# When is first order enough?

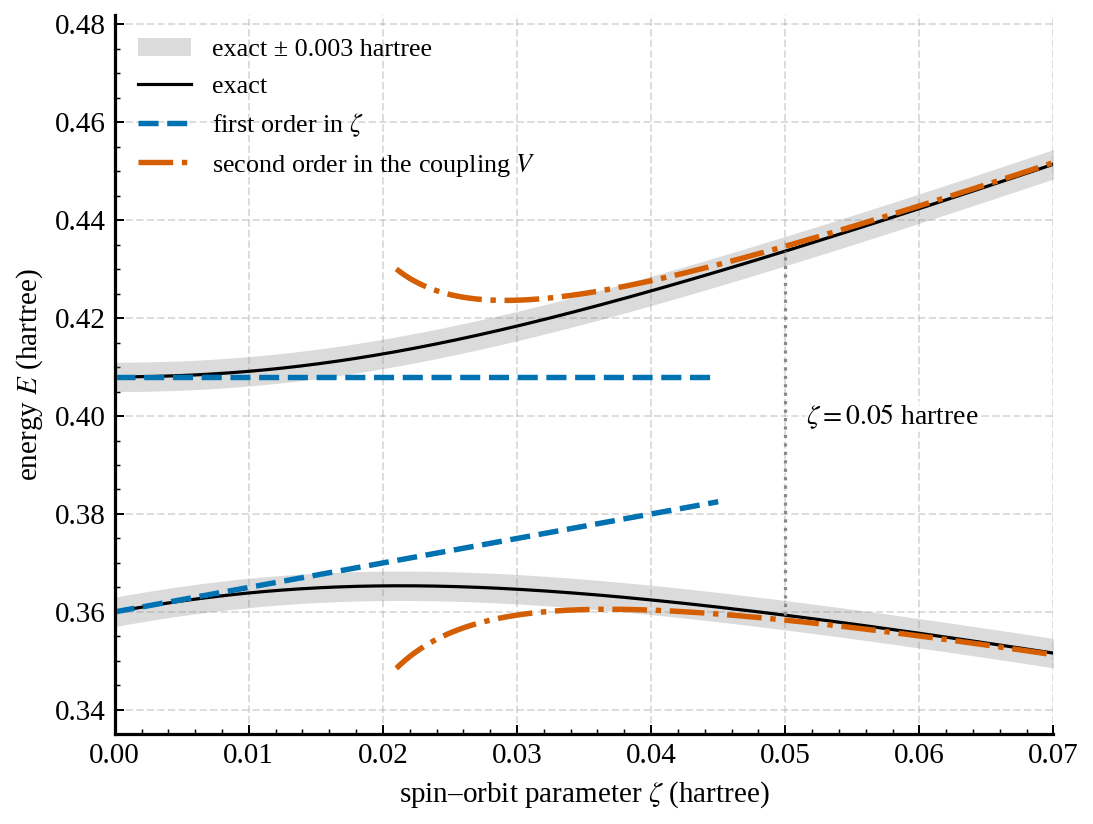

Two electrons share a $p$ shell. Their repulsion and the spin–orbit coupling, of strength $\zeta$, compete to shape the levels. The black curves are the two levels with total angular momentum $J=2$, solved exactly for a model shell with fixed repulsion integrals. Suppose an error of 0.003 hartree is acceptable: a formula is then good enough wherever its line stays inside the grey band.

## Starting from weak spin–orbit coupling

At $\zeta=0$ the repulsion alone separates the levels by 0.048 hartree. To first order in $\zeta$, the upper one stays put and the lower one rises by $\zeta/2$. These are the blue lines.

Follow them to the right. The upper line leaves its band through the bottom edge, the lower line through the top edge, and both do so at the same $\zeta$. First order omits the mixing of the two states, which pushes the levels apart by equal and opposite amounts.

The size of this push tells us the range in advance. The spin–orbit element between the two states is $\zeta/\sqrt2$, so the leading omitted term is its square divided by the separation:

$$\frac{\zeta^2}{2\times0.048}=0.003\quad\Rightarrow\quad \zeta\approx0.017\ \text{hartree}.$$

The blue lines actually leave at about 0.016, slightly earlier, because the lower line climbs towards the upper one and the separation shrinks. **First order therefore serves from $\zeta=0$ to about 0.016 hartree**, a third of the initial separation. The range depends on the tolerance: since the error grows roughly as $\zeta^2$, demanding four times the accuracy about halves it.

## Starting from strong spin–orbit coupling

The orange lines begin from states in which each electron has its own $j$. Spin–orbit coupling is now included from the start, and part of the repulsion becomes the perturbation: a constant coupling $V=0.0226$ hartree. The unperturbed states lie

$$\Delta=\tfrac32\zeta-0.016\ \text{hartree}$$

apart, and second order shifts them by $\pm V^2/\Delta$. Increasing $\zeta$ widens $\Delta$, so this formula improves towards the right.

Follow the orange lines leftwards from $\zeta=0.07$ and read where they leave the bands. Insert your value in $\Delta$: the gap there is still larger than $V$, but less than twice as large. Further left, the formula fails quickly. At the left ends of the orange lines, even the first-order blue lines are closer to the exact levels. The order of a formula counts for little if its starting point is poor.

Between the blue exit and the orange exit, neither formula meets the tolerance. There, take the mean of the two unperturbed energies and add or subtract $\sqrt{\Delta^2/4+V^2}$, which gives the black curves at every $\zeta$.